Neumann similarity solution for a melting heat store

Premises

A heat store fills the half-space z > 0 and receives heat through the plane z = 0. All fields depend on the depth z and the time t alone. Heat is counted per unit area, and a flux is positive in the direction of increasing z.

P1. The material melts at a sharp temperature Tₘ with a latent heat L per unit mass. At t = 0 it is solid and at Tₘ throughout.

P2. For t > 0 the surface of the material is held at Tₘ + ΔT, with constant ΔT > 0.

P3. Solid and liquid have the same constant density ρ and are at rest. Heat moves by conduction according to Fourier's law, and there are no volume sources. Each phase has a constant, positive thermal conductivity and specific heat. Those of the liquid are k and c.

P4. A plane front at z = s(t), with s(0) = 0, separates the liquid (z < s) from the solid (z > s). The front is at Tₘ.

P5. The temperature is bounded. For t > 0 it is continuous, and smooth within each phase up to the boundaries of that phase. The depth s(t) is continuous, and for t > 0 it is positive and differentiable.

The excess temperature is θ = T − Tₘ. The thermal diffusivity of the liquid and the Stefan number are

α = k/(ρc),  Ste = cΔT/L.

The error function is erf x = (2/√π) ∫₀ˣ exp(−u²) du.

Statement

Under P1 to P5 the problem has one solution and no other. The solid stays at Tₘ, and the melt depth is

s(t) = 2λ√(αt),  (1)

where λ is the single positive root of

λ exp(λ²) erf λ = Ste/√π.  (2)

The temperature in the liquid is

θ(z, t) = ΔT [1 − (erf η)/(erf λ)],  η = z/(2√(αt)),  0 ≤ η ≤ λ.  (3)

The heat flux q through the surface and the heat Q stored up to the time t are

q(t) = kΔT/[√(παt) erf λ],  Q(t) = 2t q(t) = ρLs exp(λ²).  (4)

The fraction of Q that is held as latent heat is exp(−λ²) at every time. The front reaches a depth d at the time t_d = d²/(4αλ²), which obeys

t₀ < t_d < t₀ (1 + Ste/2),  t₀ = ρLd²/(2kΔT).  (5)

Proof

Step 1. The governing equations

In each phase, conservation of energy and Fourier's law give the heat equation. In the solid, θ is bounded and vanishes both initially and on the front. By the maximum principle for bounded solutions of the heat equation, θ = 0 throughout the solid. The solid therefore carries no heat flux, and its conductivity and specific heat drop out of the problem.

In the liquid the flux is −k ∂θ/∂z, and the balance ρc ∂θ/∂t = k ∂²θ/∂z² becomes

∂θ/∂t = α ∂²θ/∂z²,  θ(0, t) = ΔT,  θ(s, t) = 0.  (6)

The maximum principle gives 0 ≤ θ ≤ ΔT there.

When the front advances by ds, a mass ρ ds per unit area melts and takes up the heat ρL ds. The liquid supplies this heat by conduction, and none passes on into the solid. This is the Stefan condition,

ρL ds/dt = −k ∂θ/∂z at z = s,  (7)

with the derivative taken on the liquid side.

Step 2. There is at most one solution

Let h be the enthalpy per unit volume, counted from the solid at Tₘ. Then h = 0 in the solid and h = ρL + ρcθ in the liquid. In both phases θ = max(h − ρL, 0)/(ρc), so θ is a nondecreasing function of h.

Let J(z, t) be the integral of h from z to infinity, that is, the heat stored beyond the plane z. It is continuous and vanishes in the solid. In the liquid, differentiation with respect to time and use of (6) give

∂J/∂t = ρL ds/dt + k (∂θ/∂z at s) − k (∂θ/∂z at z).

The first two terms cancel by (7). In both phases, therefore,

∂J/∂z = −h,  ∂J/∂t = −k ∂θ/∂z.

Suppose that there are two solutions, and write δθ, δh and δJ for their differences. Define E(t) = ½ ∫ (δJ)² dz, with this and the following integrals taken over z > 0. Then

dE/dt = −k ∫ δJ (∂δθ/∂z) dz = k ∫ δθ (∂δJ/∂z) dz = −k ∫ δθ δh dz ≤ 0.

The integration by parts leaves no boundary terms, because δθ vanishes at the surface and beyond both fronts, and δθ and δJ are continuous across the fronts. The inequality holds because δθ and δh cannot have opposite signs.

As t → 0, E tends to zero, since h is bounded and both melt depths tend to zero. A nonnegative quantity that starts at zero and cannot increase remains zero. Hence δJ = 0 and δh = 0: the two solutions have the same front and the same temperature.

Step 3. The solution is self-similar

Let θ(z, t) and s(t) be a solution, and let b be any positive number. The functions θ(bz, b²t) and s(b²t)/b then form a solution too. Both sides of the heat equation acquire the factor b², both sides of (7) acquire the factor b, and the initial and boundary values are unchanged. By Step 2 the two solutions coincide:

θ(z, t) = θ(bz, b²t),  s(t) = s(b²t)/b.

Choose b = √(t₁/t), with t₁ a fixed reference time. The first relation shows that θ depends on z and t through z/√t, and the second shows that s is proportional to √t. We may thus write

θ = ΔT F(η),  s = 2λ√(αt),

with η as in (3) and a positive constant λ that is still to be found. This is the form (1). The front lies at the fixed value η = λ.

Step 4. The temperature profile

The derivatives of η are ∂η/∂t = −η/(2t) and ∂η/∂z = 1/(2√(αt)). With primes for derivatives with respect to η, the heat equation reads −ηF′/(2t) = F″/(4t), and (6) becomes

F″ + 2ηF′ = 0,  F(0) = 1,  F(λ) = 0.

Multiplication by exp(η²) turns the equation into [exp(η²) F′]′ = 0, so F′ is a constant times exp(−η²). A second integration gives F = A + B erf η. The surface condition requires A = 1, and the front condition requires B = −1/erf λ. This proves (3). The flux at any depth in the liquid follows by differentiation:

−k ∂θ/∂z = kΔT exp(−η²)/[√(παt) erf λ].  (8)

Step 5. The equation for λ

From (1), ds/dt = λ√(α/t). Inserting this and (8), taken at η = λ, into the Stefan condition gives

ρLλ √(α/t) = kΔT exp(−λ²)/[√(παt) erf λ].  (9)

Both sides vary as 1/√t, so a constant λ satisfies the condition at all times. Rearranging,

λ exp(λ²) erf λ = kΔT/(ρLα√π).

Since k/(ρα) = c, the right side equals Ste/√π, which is (2).

Step 6. The root exists and is single

A change of variable in the definition of the error function gives erf λ = (2λ/√π) ∫₀¹ exp(−λ²u²) du. Equation (2) then takes the form

Ste = 2λ² M(λ),  M(λ) = ∫₀¹ exp[λ²(1 − u²)] du.  (10)

For λ > 0 and 0 < u < 1 the integrand increases with λ and lies between 1 and exp(λ²). Thus M is continuous and increasing, and

1 < M(λ) < exp(λ²).  (11)

The product 2λ²M therefore rises strictly from zero to infinity and takes each positive value once. Every Ste > 0 has a single positive root, and that root increases with Ste. With this λ, the functions (1) and (3) satisfy (6), (7) and the premises, so a solution exists. By Step 2 there is no other.

Step 7. The stored heat

Setting η = 0 in (8) gives the surface flux in (4). By (9) it can also be written as

q = ρLλ exp(λ²) √(α/t).

The integral of 1/√t from 0 to t is 2√t. Hence Q = 2tq = 2ρLλ exp(λ²) √(αt) = ρLs exp(λ²), which completes (4). The latent heat in the melt is ρLs, so its share of Q is exp(−λ²).

The remainder is the sensible heat of the liquid, as direct integration confirms. An antiderivative of erf η is η erf η + exp(−η²)/√π. The integral of F from 0 to λ is therefore

∫ F dη = [1 − exp(−λ²)]/(√π erf λ) = λ [exp(λ²) − 1]/Ste,  (12)

where the last step uses (2). With dz = 2√(αt) dη and cΔT = L Ste, the integral of ρcθ over the melt equals ρLs [exp(λ²) − 1]. This is Q − ρLs.

Step 8. Bounds on the melting time

Setting s = d in (1) gives t_d = d²/(4αλ²). The time t₀ in (5) can be written as d²/(2α Ste), so by (10)

t_d/t₀ = Ste/(2λ²) = M(λ).

The lower bound in (5) now follows from M > 1.

For the upper bound, note that F′ < 0, so F″ = −2ηF′ > 0 for η > 0. The profile is convex and lies below its chord 1 − η/λ. The integral (12) is thus smaller than λ/2, which gives exp(λ²) < 1 + Ste/2. Together with (11), this yields M < 1 + Ste/2 and completes the proof of (5).

Two consequences

Small Stefan number. Expanding the integrand in (10) gives M = 1 + (2/3)λ² + O(λ⁴). The bounds on M give λ² = Ste/(2M) = Ste/2 + O(Ste²). Therefore

t_d = t₀ [1 + Ste/3 + O(Ste²)].  (13)

The time t₀ is thus the melting time in the limit c → 0 at fixed k, ρ, L and ΔT, in which the liquid stores no sensible heat.

How far does the first-order form (13) hold as the Stefan number grows? The plot compares it with the bounds (5) and with the exact ratio t_d/t₀ = Ste/(2λ²), which depends on Ste alone and rises from 1 between those bounds. The first-order form overestimates t_d by only 0.24 % at Ste = 0.250, the marked value of the numerical illustration below, but by 20 % at Ste = 5.

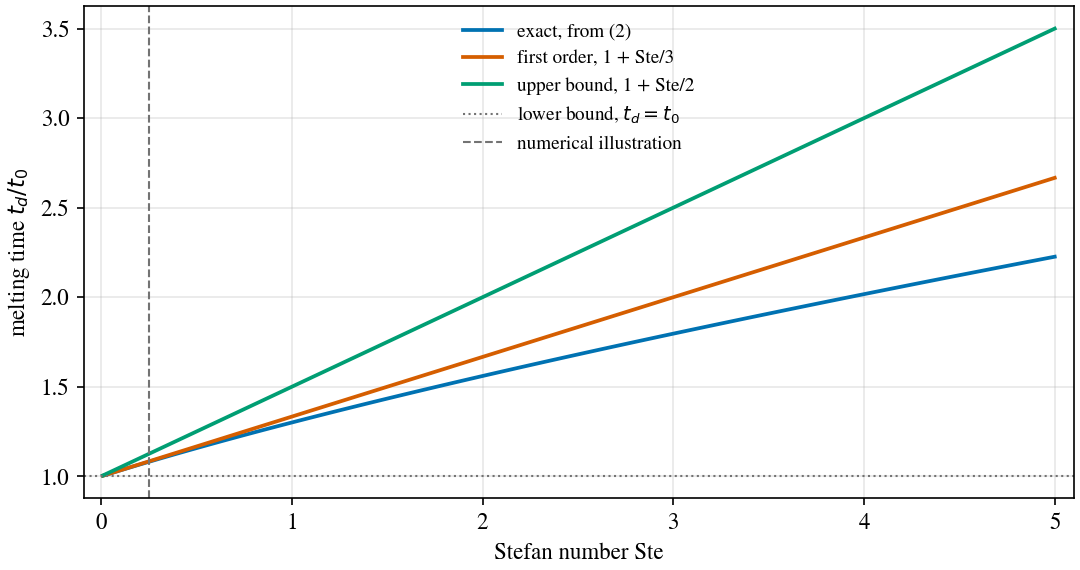

Layer of finite thickness. The solid has no temperature gradient, so the solution also satisfies the condition of zero flux on any plane ahead of the front. Equations (1) to (4) therefore describe a layer of thickness d with an insulated back face for 0 < t ≤ t_d, and t_d is the time needed to melt it through.

Numerical illustration

An indium layer melting behind an isothermal bonding tool is represented here by a model solder metal that obeys P1 to P5. Its assumed round parameters are ρ = 7000 kg/m³, c = 250 J/(kg K), k = 35 W/(m K) and L = 30 kJ/kg. The results belong to this model and are not data for indium.

The layer has a thickness d = 0.2 mm and an area of 1 cm², and its back face and edges are insulated. It starts as a solid at Tₘ. From t = 0 the tool holds its front face at ΔT = 30 K above Tₘ, with no contact resistance. The value of Tₘ itself does not enter.

The diffusivity of the liquid is α = 20 mm²/s, and the Stefan number is Ste = 0.250. Equation (2) has the root λ = 0.3401. By (1), the front passes the middle of the layer at 1.08 ms and reaches the back face at

t_d = 4.32 ms.

This lies between the bounds (5), which are t₀ = 4 ms and t₀(1 + Ste/2) = 4.50 ms. The first-order form (13) gives 4.33 ms.

By (4), the tool has delivered 4.71 J when melting is complete. Of this, 4.20 J is latent heat, a share of 89.1 %, and 0.515 J is sensible heat of the melt. The surface flux falls as 1/√t and at t_d has reached 545 W/cm², half of its mean of 1090 W/cm² over the melting time.